A model crystal has a known binding curve (Mie form), so its exact pressure at $0.85\,V_0$ is known, where $V_0$ is the equilibrium volume. Five energies are taken from the curve at volumes within $\pm w V_0$ of $1.009\,V_0$, and noise is added: one fixed pattern, scaled by its amplitude. A third-order Birch–Murnaghan fit, cubic in $V^{-2/3}$, then predicts the pressure.

Colour compares the pressure error due to noise with that due to the cubic form. Thin lines give the size of the larger one.

Start at the triangle. You can afford one remedy:

- **A:** keep the window and reduce the noise as far as you like.
- **B:** keep the noise and widen the window to the square.

1. In A, by what factor does reducing the noise help before the form error takes over? What error remains without noise?
2. Estimate the noise error before and after B. Which remedy wins?
3. What does the square's purple surroundings say about its accuracy?

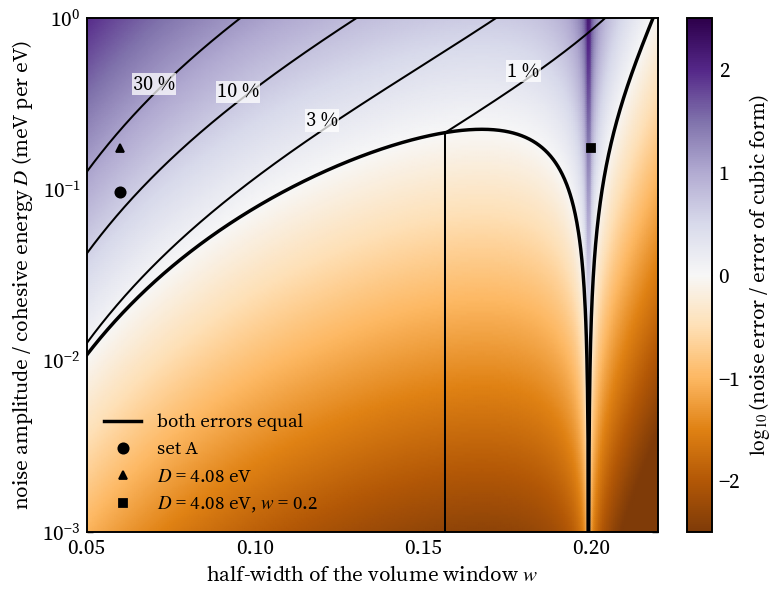

**Solution**

**1.** Drop vertically from the triangle, at about 0.17, to the thick curve, at about 0.019: a factor of 9. The 3 % line crosses this vertical at about 0.022. Noise error is proportional to amplitude, so at the thick curve it is $3\,\%\times0.019/0.022\approx2.6\,\%$. The form error is equal there and doesn't depend on noise, so this 2.6 % remains.

**2.** Scale from the nearest thin line on each vertical:

$$\text{triangle: }30\,\%\times\frac{0.17}{0.22}\approx23\,\%,\qquad \text{square: }1\,\%\times\frac{0.17}{0.85}=0.2\,\%.$$

B cuts the noise error about a hundredfold and beats even noiseless A. The narrow window ends near $0.95\,V_0$, so the fit must extrapolate to $0.85\,V_0$; the wide one reaches $0.81\,V_0$ and encloses the target.

**3.** Only that noise is the larger of two small errors. The form error changes sign at the cusp beside the square, which inflates the ratio. That zero belongs to this curve and grid, but B doesn't hinge on it: everywhere right of the vertical line, the form error stays below 1 %.

Time and hardware: the run behind this took 0.15 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
